\section*{Non-classical reflection above a smooth barrier}

\subsection*{Premises and definitions}

A non-relativistic particle of constant mass $m$ moves without friction along one coordinate $x$ in a real, time-independent potential $V(x)$. In a chemical reaction, $x$ is the reaction coordinate and $m$ is the mass associated with it. The potential tends to $0$ as $x\to-\infty$ and to a constant $V_0$ as $x\to+\infty$, exponentially fast on both sides. The energy $E$ lies above the top of the potential, so a classical particle arriving from the left passes with probability one. We want the probability $R$ that a quantum particle is turned back.

With the time factor $e^{-iEt/\hbar}$, the Schr\"odinger equation is
\begin{equation}
\psi''+k(x)^2\psi=0,\qquad
k(x)=\frac{p(x)}{\hbar}=\frac{\sqrt{2m\,[E-V(x)]}}{\hbar}.
\label{eq:schr}
\end{equation}
The local momentum $p$ and wavenumber $k$ are taken positive on the real axis and are continued analytically away from it. The limits of $k$ on the left and on the right are
\begin{equation}
k_1=\frac{\sqrt{2mE}}{\hbar},\qquad k_2=\frac{\sqrt{2m(E-V_0)}}{\hbar}.
\end{equation}
A wave $e^{ikx}$ travels to the right. No particle arrives from the right, so the solution we need behaves as
\begin{equation}
\psi\to
\begin{cases}
A\,e^{ik_1x}+B\,e^{-ik_1x}, & x\to-\infty,\\
e^{ik_2x}, & x\to+\infty.
\end{cases}
\label{eq:bc}
\end{equation}
For a real potential the probability current $(\hbar/m)\,\mathrm{Im}(\psi^*\psi')$ is independent of $x$. Equating its values at the two ends gives $k_1(|A|^2-|B|^2)=k_2$. The reflected and transmitted fractions of the incident current are therefore
\begin{equation}
R=\left|\frac{B}{A}\right|^2,\qquad T=\frac{k_2}{k_1|A|^2}=1-R.
\label{eq:RT}
\end{equation}
Thus $1-R$ is the factor that corrects the classical passage probability at energy $E$.

To give the word ``smooth'' a meaning, write $V(x)=U(x/L)$, with a fixed shape $U$ and a length scale $L$. The \emph{semiclassical limit} is $L\to\infty$ at fixed $E$, $m$ and $U$: the potential changes less and less over one wavelength.

\subsection*{Semiclassical waves}

Define the Wentzel--Kramers--Brillouin (WKB) waves
\begin{equation}
\psi_\pm=k^{-1/2}e^{\pm iw},\qquad w(x)=\int_{x_0}^{x}k(x')\,dx',
\label{eq:wkb}
\end{equation}
where the starting point $x_0$ will be chosen below. When we differentiate twice, the terms proportional to $ik'$ cancel, leaving
\begin{equation}
\psi_\pm''+k^2\psi_\pm=\epsilon\,k^2\psi_\pm,\qquad
\epsilon=\frac{3k'^2}{4k^4}-\frac{k''}{2k^3}.
\label{eq:eps}
\end{equation}
The Liouville--Green error theorem turns this residual into an error estimate. Take a path, real or complex, that avoids the zeros and singularities of $k$ and on which $\mathrm{Im}\,w$ is monotonic or constant. Along it, Eq.~\eqref{eq:schr} has solutions that differ from $\psi_\pm$ by a relative amount of order $\int|\epsilon k\,dx|$, provided that this integral is small.

Each derivative brings a factor $1/L$, so $\epsilon$ scales as $L^{-2}$ and the integral along the real axis scales as $1/L$. Following the transmitted wave $\psi_+$ back along the real axis therefore shows that $B/A$ tends to zero, but it cannot separate the reflected wave from the error of the incident one. We need a path on which the two waves have equal size, and we find it in the complex plane.

\subsection*{Reflection from a complex turning point}

A turning point is a solution of $V(x_0)=E$. There is none on the real axis, so we let $x_0$ be a complex one with $\mathrm{Im}\,x_0>0$. For any real point $x_r$ define
\begin{equation}
\Phi(x)=\mathrm{Im}\int_{x_r}^{x}k(x')\,dx',\qquad S=\Phi(x_0).
\label{eq:Phi}
\end{equation}
The choice of $x_r$ does not matter, because $k$ is real on the real axis. Since $\mathrm{Im}\,w=\Phi-S$, the waves $\psi_+$ and $\psi_-$ have equal modulus on the curves $\Phi=S$, which we call level lines. We add three premises.
\begin{enumerate}
\item The point $x_0$ is a simple zero of $k^2$, that is, $V'(x_0)\neq0$.
\item Two level lines run from $x_0$ at bounded height, $C_L$ to the far left and $C_R$ to the far right.
\item In the region between these lines and the real axis, boundary included, $V$ is analytic, $k$ has no zero other than $x_0$, and $V$ approaches its two limits exponentially.
\end{enumerate}
The third premise is what we mean by the \emph{nearest} turning point. At the far right $\Phi\to k_2\,\mathrm{Im}\,x$, so $S$ is positive.

\paragraph{Step 1: approach from the right.}
At the far right the potential is constant, and the transmitted wave $e^{ik_2x}$ keeps its form when we move up from the real axis to $C_R$. There it is a constant multiple of $\psi_+$. On $C_R$ the phase $w$ is real and positive, so the error theorem lets us carry $\psi_+$ inward towards $x_0$.

\paragraph{Step 2: solve near the turning point.}
By the first premise, $k^2\simeq\sigma(x-x_0)$ near $x_0$, with a nonzero constant $\sigma$ proportional to $1/L$. Put $\zeta=\sigma^{1/3}(x-x_0)$. Equations~\eqref{eq:schr} and \eqref{eq:wkb} become
\begin{equation}
\frac{d^2\psi}{d\zeta^2}+\zeta\psi=0,\qquad w=\frac23\,\zeta^{3/2}.
\label{eq:airy}
\end{equation}
Three level lines, on which $w$ is real, leave $x_0$ at angles $2\pi/3$ apart. Choose the cube root of $\sigma$ so that $C_R$ leaves along $\arg\zeta=0$. The region facing the real axis lies clockwise from $C_R$, so $C_L$ leaves along $\arg\zeta=-2\pi/3$, where $w$ is negative.

The local equation and the WKB waves have a common range of validity. Consider a distance $|x-x_0|$ proportional to $L^{1/2}$. There $|\zeta|$ grows as $L^{1/6}$. Equation~\eqref{eq:eps} gives $\epsilon=5/(16\zeta^3)$, so the WKB error integral, of order $|\zeta|^{-3/2}$, tends to zero. The quadratic term dropped from $k^2$ changes $w$ by an amount proportional to $|x-x_0|^{5/2}L^{-3/2}$, which falls as $L^{-1/4}$. Both descriptions therefore hold at this distance in the semiclassical limit.

Equation~\eqref{eq:airy} is solved by the Airy function $\mathrm{Ai}(t)$ with $t=e^{-i\pi/3}\zeta$, because $\mathrm{Ai}''(t)=t\,\mathrm{Ai}(t)$ and $(e^{-i\pi/3})^3=-1$. Its asymptotic forms, for large $|t|$ with $|\arg t|<\pi$ and for large positive $\rho$, are
\begin{equation}
\mathrm{Ai}(t)\simeq\frac{\exp(-\frac23t^{3/2})}{2\sqrt\pi\,t^{1/4}},\qquad
\mathrm{Ai}(-\rho)\simeq\frac{\cos(\frac23\rho^{3/2}-\frac\pi4)}{\sqrt\pi\,\rho^{1/4}}.
\label{eq:asym}
\end{equation}
On $C_R$ we have $\frac23t^{3/2}=-iw$, and the first form gives
\begin{equation}
\mathrm{Ai}(t)\simeq N\zeta^{-1/4}e^{iw},\qquad N=\frac{e^{i\pi/12}}{2\sqrt\pi}.
\end{equation}
Since $\zeta^{-1/4}$ is proportional to $k^{-1/2}$, this is a pure $\psi_+$ wave. It is the local solution that matches Step 1.

\paragraph{Step 3: leave to the left.}
On $C_L$ write $\zeta=\rho\,e^{-2\pi i/3}$. Then $t=-\rho$, $w=-\frac23\rho^{3/2}$ and $\rho^{-1/4}=e^{-i\pi/6}\zeta^{-1/4}$. Splitting the cosine in Eq.~\eqref{eq:asym} into two exponentials gives
\begin{equation}
\mathrm{Ai}(t)\simeq N\zeta^{-1/4}\left(e^{iw}-i\,e^{-iw}\right).
\label{eq:left}
\end{equation}
The solution that is $\psi_+$ on $C_R$ is thus $\psi_+-i\psi_-$ on $C_L$. The second term is the reflected wave. Both terms have the same modulus along $C_L$, so the error theorem carries each of them to the far left with a relative error that tends to zero.

\paragraph{Step 4: return to the real axis.}
At the far left the two terms are plane waves, and their coefficients do not change as we descend to the real axis. There $\Phi=0$ and $\mathrm{Im}\,w=-S$. The incident wave has $|e^{iw}|=e^{S}$ and the reflected wave has $|e^{-iw}|=e^{-S}$. Hence $|B/A|\simeq e^{-2S}$, and Eq.~\eqref{eq:RT} gives
\begin{equation}
R\simeq R_{\mathrm{sc}}=e^{-4S}
=\exp\left[-\frac{4}{\hbar}\,\mathrm{Im}\int_{x_r}^{x_0}p(x)\,dx\right].
\label{eq:main}
\end{equation}
Under the three premises, $R/R_{\mathrm{sc}}\to1$ in the semiclassical limit. The prefactor is one because the coefficient $-i$ in Eq.~\eqref{eq:left} has unit modulus. Since $S$ is proportional to $L$, the reflection falls exponentially as the potential is stretched.

\subsection*{A potential with a closed-form solution}

To find $R$ at finite $L$, consider the Eckart family
\begin{equation}
V=V_0(1-u)+4V_b\,u(1-u),\qquad u=\frac{1}{1+e^{x/L}}.
\label{eq:eckart}
\end{equation}
For $V_b=0$ this is the smooth step $V_0/(1+e^{-x/L})$. For $V_0=0$ it is the symmetric barrier $V_b/\cosh^2(x/2L)$, of height $V_b$. One calculation will serve for both. Introduce the pure numbers
\begin{equation}
\alpha=k_1L,\qquad \beta=k_2L,\qquad g=\frac{8mV_bL^2}{\hbar^2}.
\end{equation}
Since $L\,du/dx=-u(1-u)$, Eq.~\eqref{eq:schr} becomes
\begin{equation}
D^2\psi+\left[\alpha^2u+\beta^2(1-u)-g\,u(1-u)\right]\psi=0,\qquad
D=u(1-u)\frac{d}{du}.
\label{eq:ueq}
\end{equation}
At the far right $u\simeq e^{-x/L}$, and at the far left $1-u\simeq e^{x/L}$. We take out the corresponding right-moving waves by writing
\begin{equation}
\psi=f(u)\,F(u),\qquad f=u^{-i\beta}(1-u)^{i\alpha}.
\end{equation}
Then $Df=\lambda f$ with $\lambda=-i[\beta(1-u)+\alpha u]$, so that
\begin{equation}
D^2\psi=f\left[D^2F+2\lambda\,DF+(\lambda^2+D\lambda)F\right].
\end{equation}
Direct expansion gives $D\lambda=-i(\alpha-\beta)\,u(1-u)$ and
\begin{equation}
\lambda^2+\alpha^2u+\beta^2(1-u)=(\alpha-\beta)^2\,u(1-u).
\end{equation}
Every term of Eq.~\eqref{eq:ueq} now contains the factor $f\,u(1-u)$. Dividing by it leaves the hypergeometric equation
\begin{equation}
u(1-u)\frac{d^2F}{du^2}+\left[c-(a+b+1)u\right]\frac{dF}{du}-ab\,F=0,
\end{equation}
with $c=1-2i\beta$, $a+b=1+2i(\alpha-\beta)$ and $ab=g+i(\alpha-\beta)-(\alpha-\beta)^2$. The last two relations are solved by
\begin{equation}
a,\,b=\tfrac12+i(\alpha-\beta)\pm i\delta,\qquad \delta=\sqrt{g-\tfrac14},
\end{equation}
where $\delta$ may be real or imaginary.

The boundary condition on the right requires $F\to1$ as $u\to0$, which selects the Gauss function $F={}_2F_1(a,b;c;u)$. To reach the left side we use Gauss's connection formula, which applies because $c-a-b=-2i\alpha$ is not an integer. As $u\to1$ it gives
\begin{equation}
F\simeq\frac{\Gamma(c)\Gamma(-2i\alpha)}{\Gamma(c-a)\Gamma(c-b)}
+\frac{\Gamma(c)\Gamma(2i\alpha)}{\Gamma(a)\Gamma(b)}\,(1-u)^{-2i\alpha}.
\end{equation}
After multiplication by $f\simeq e^{ik_1x}$, the first term is the incident wave and the second is the reflected wave. The two coefficients are therefore $A$ and $B$ of Eq.~\eqref{eq:bc}. The factors $\Gamma(\pm2i\alpha)$ are complex conjugates and have the same modulus, so
\begin{equation}
R=\frac{|\Gamma(c-a)\Gamma(c-b)|^2}{|\Gamma(a)\Gamma(b)|^2},\qquad
c-a,\;c-b=\tfrac12-i(\alpha+\beta)\mp i\delta.
\end{equation}
Euler's reflection formula reads $\Gamma(\frac12+iz)\Gamma(\frac12-iz)=\pi/\cosh\pi z$. Apply it with $z=\nu+\delta$ and $z=\nu-\delta$, for real $\nu$, and turn the product of hyperbolic cosines into a sum. For real or imaginary $\delta$ the result is
\begin{equation}
\left|\Gamma(\tfrac12+i\nu+i\delta)\,\Gamma(\tfrac12+i\nu-i\delta)\right|^2
=\frac{2\pi^2}{\cosh2\pi\nu+\cosh2\pi\delta}.
\end{equation}
Setting $\nu=-(\alpha+\beta)$ in the numerator of $R$ and $\nu=\alpha-\beta$ in the denominator, we obtain, for any $L>0$,
\begin{equation}
R=\frac{\cosh2\pi(\alpha-\beta)+\cosh2\pi\delta}{\cosh2\pi(\alpha+\beta)+\cosh2\pi\delta}.
\label{eq:general}
\end{equation}

\subsection*{The smooth step}

Take $V_b=0$ and $E>V_0>0$. Then $\delta=i/2$ and $\cosh2\pi\delta=-1$. With $\cosh2z-1=2\sinh^2z$, Eq.~\eqref{eq:general} becomes
\begin{equation}
R=\frac{\sinh^2[\pi(k_1-k_2)L]}{\sinh^2[\pi(k_1+k_2)L]}.
\label{eq:step}
\end{equation}

\paragraph{Abrupt limit.}
When $\pi(k_1+k_2)L\ll1$, each hyperbolic sine can be replaced by its argument:
\begin{equation}
R\to\left(\frac{k_1-k_2}{k_1+k_2}\right)^2.
\end{equation}
Matching $\psi$ and $\psi'$ at a discontinuous step gives $A+B=1$ and $k_1(A-B)=k_2$, and hence the same value.

\paragraph{Gradual limit.}
Taking the growing exponential out of each hyperbolic sine rewrites Eq.~\eqref{eq:step} as
\begin{equation}
R=e^{-4\pi k_2L}\left[\frac{1-e^{-2\pi(k_1-k_2)L}}{1-e^{-2\pi(k_1+k_2)L}}\right]^2.
\label{eq:stepratio}
\end{equation}
When $2\pi(k_1-k_2)L\gg1$, the bracket tends to one and $R\simeq e^{-4\pi k_2L}$.

\paragraph{The same limit from the turning point.}
Inside the strip $0<\mathrm{Im}\,x<\pi L$ the step potential is analytic and has a nonzero imaginary part, so there is no turning point there. On the upper edge, $x=s+i\pi L$ with real $s$, it is real again: $V=V_0/(1-e^{-s/L})$. This has a pole at $s=0$ and equals $E$ at
\begin{equation}
x_0=2L\ln\frac{k_1}{k_2}+i\pi L.
\end{equation}
By Cauchy's theorem we may choose the path for $S$ freely within the strip. Go along the real axis to the far right, rise by $\pi L$, and return to $x_0$ along the upper edge. On both horizontal legs $k$ is real, so they add nothing to the imaginary part. On the vertical leg $k=k_2$. Therefore
\begin{equation}
S=\pi k_2L,\qquad R_{\mathrm{sc}}=e^{-4\pi k_2L},
\end{equation}
in agreement with Eq.~\eqref{eq:stepratio} in both exponent and prefactor.

The premises are met. The line $C_R$ is the upper edge to the right of $x_0$. Between $x_0$ and the pole, $k$ is imaginary and $\Phi$ rises monotonically to $\pi k_1L$, the value that it keeps to the left of the pole. The level line that enters the strip from $x_0$ can thus reach neither edge, nor the far right, where $\Phi<S$ inside the strip. It runs to the far left and is $C_L$.

Equation~\eqref{eq:stepratio} also shows that high energy cannot replace large $L$. At fixed $L$, the difference $k_1-k_2=2mV_0/[\hbar^2(k_1+k_2)]$ tends to zero as $E$ grows. The turning point then approaches the pole, and $R/R_{\mathrm{sc}}$ tends to zero instead of one.

\subsection*{The symmetric barrier}

Take $V_0=0$ and $E>V_b>0$, and define $k_b=\sqrt{2mV_b}/\hbar$. We assume $k_bL>1/4$, so that $\delta=\sqrt{4k_b^2L^2-1/4}$ is real. Since $k_2=k_1$, Eq.~\eqref{eq:general} gives
\begin{equation}
R=\frac{1+\cosh2\pi\delta}{\cosh4\pi k_1L+\cosh2\pi\delta}.
\label{eq:barrier}
\end{equation}

On the imaginary axis, $x=2iL\theta$, the potential is $V_b/\cos^2\theta$. It reaches $E$ at $\cos\theta_0=k_b/k_1$, below the pole at $x=i\pi L$. This is the single turning point in the strip $0<\mathrm{Im}\,x<\pi L$. Integrating up the imaginary axis gives
\begin{equation}
S=2L\int_0^{\theta_0}\sqrt{k_1^2-\frac{k_b^2}{\cos^2\theta}}\;d\theta.
\end{equation}
Substitute $\sin\theta=q\sin\varphi$, with $q^2=1-k_b^2/k_1^2$. The integral of $1/(1-q^2\sin^2\varphi)$ from $0$ to $\pi/2$ is $\pi/(2\sqrt{1-q^2})$, so
\begin{equation}
S=2k_1L\int_0^{\pi/2}\left[1-\frac{1-q^2}{1-q^2\sin^2\varphi}\right]d\varphi
=\pi(k_1-k_b)L.
\end{equation}
One level line runs from $x_0$ up the imaginary axis to the pole. The other two are mirror images of each other. They cannot meet the real axis, where $\Phi=0$, or the upper edge, where $k$ is real and $\Phi=\pi k_1L$. Nor can they end at the pole, around which $\Phi$ rises from $S$ to $\pi k_1L$ as one turns away from the imaginary axis. They therefore run to the two ends of the strip, and Eq.~\eqref{eq:main} applies:
\begin{equation}
R_{\mathrm{sc}}=e^{-4\pi(k_1-k_b)L}.
\label{eq:barriersc}
\end{equation}

To compare the two results, form $R/(1-R)=\cosh^2\pi\delta/\sinh^22\pi k_1L$ from Eq.~\eqref{eq:barrier} and take out the growing exponentials. Using $(2k_bL)^2-\delta^2=1/4$, we find
\begin{equation}
\frac{R}{R_{\mathrm{sc}}}=(1-R)\,C\left[\frac{1+e^{-2\pi\delta}}{1-e^{-4\pi k_1L}}\right]^2,\qquad
C=\exp\left(-\frac{\pi}{4k_bL+2\delta}\right).
\label{eq:ratio}
\end{equation}
This separates two requirements. A wide barrier, $k_bL\gg1$, brings $C$ and the bracket close to one. A large exponent, $4S\gg1$, then brings $1-R$ close to one.

The second requirement sets an energy scale. Near its top the barrier is $V_b-\frac12m\omega^2x^2$, with $\omega^2=V_b/(2mL^2)$. In terms of the excess energy $\Delta=E-V_b=\hbar^2(k_1^2-k_b^2)/(2m)$, the exponent is
\begin{equation}
4S=\frac{2\pi\Delta}{\hbar\omega}\,\frac{2k_b}{k_1+k_b}.
\end{equation}
The last factor is below one, so $4S\gg1$ requires $\Delta\gg\hbar\omega/2\pi$. This is the scale against which ``well above the barrier'' is measured.

\subsection*{Numerical illustration: H + H$_2$}

Consider the exchange reaction $\mathrm{H}+\mathrm{H}_2\to\mathrm{H}_2+\mathrm{H}$ between a hydrogen atom and a molecule of a hydrogen process gas. Reactants and products are the same, so $V_0=0$. We model the reaction by one coordinate with the symmetric barrier above, an assumed height $V_b=$ 0.4 eV and an assumed length $L=$ 0.02 nm. For the mass we assume the reduced mass of atom and molecule, $m=\frac23m_{\mathrm H}$. With $m_{\mathrm H}=$ 1.008 amu this is 0.672 amu. All the results below belong to this model.

The parameters give $k_bL=$ 2.27, $\delta=$ 4.51 and $C=$ 0.841. The barrier quantum is $\hbar\omega=$ 0.176 eV, so the energy scale $\hbar\omega/2\pi$ is 28.1 meV. The table lists $R_{\mathrm{sc}}$ from Eq.~\eqref{eq:barriersc} and $R$ from Eq.~\eqref{eq:barrier} at four energies above the barrier.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Delta$ (eV) & $4S$ & $R_{\mathrm{sc}}$ (\%) & $R$ (\%) & $R/R_{\mathrm{sc}}$\\
\hline
0.05 & 1.73 & 17.7 & 13.0 & 0.731\\
0.10 & 3.36 & 3.46 & 2.83 & 0.817\\
0.15 & 4.92 & 0.730 & 0.610 & 0.835\\
0.20 & 6.41 & 0.165 & 0.139 & 0.839\\
\hline
\end{tabular}
\end{center}

The bracket in Eq.~\eqref{eq:ratio} equals one to all the figures printed, so the last column is $(1-R)\,C$. The turning-point formula therefore overestimates the reflection at all four energies. As the energy rises, $1-R$ approaches one and the ratio approaches $C$, which is fixed by the mass, height and width of the model barrier.

Equation~\eqref{eq:ratio} separated the requirement of a large exponent from that of a wide barrier, and the figure shows both by plotting $R/R_{\mathrm{sc}}$ against $\Delta$ for $L=$ 0.02 nm, 0.04 nm and 0.1 nm, at fixed $V_b=$ 0.4 eV and $m=$ 0.672 amu. For the model barrier the ratio rises until $\Delta$ is several times $\hbar\omega/2\pi$ and then levels off at $C=$ 0.841. The wider barriers level off sooner and closer to one, so it is stretching the potential, and not raising the energy alone, that makes the turning-point formula exact.

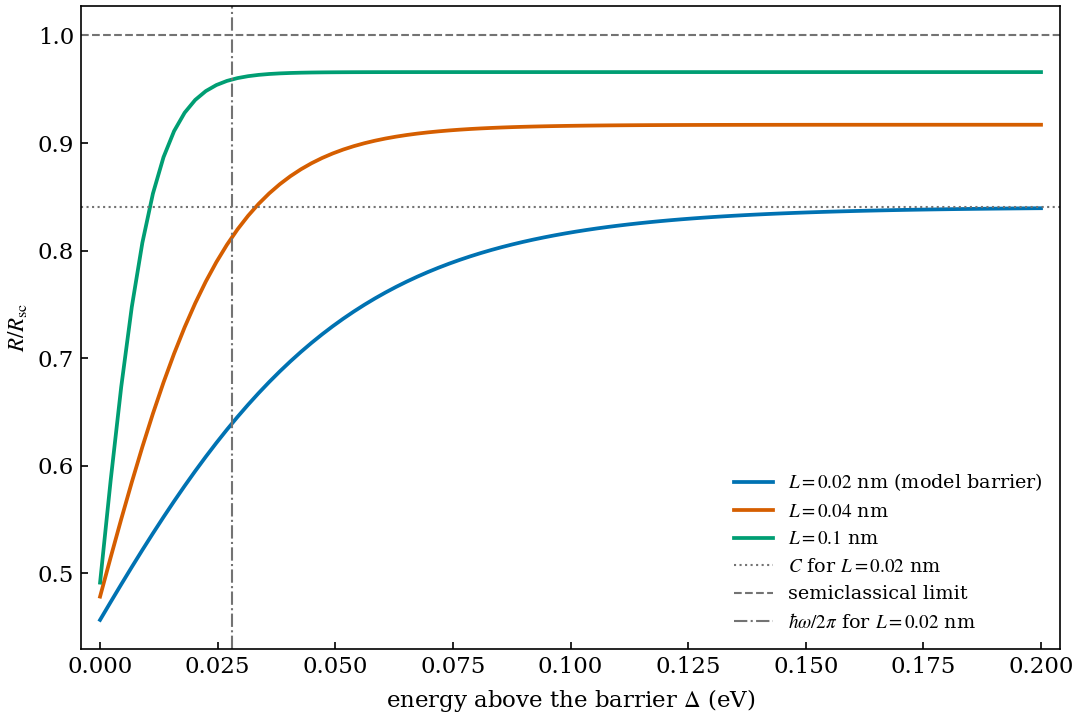

Across the range, $R$ falls by a factor of 94. The classical passage probability of one has to be multiplied by $T=$ 0.870 at 0.05 eV above the barrier, and by $T=$ 0.9986 at 0.2 eV above it.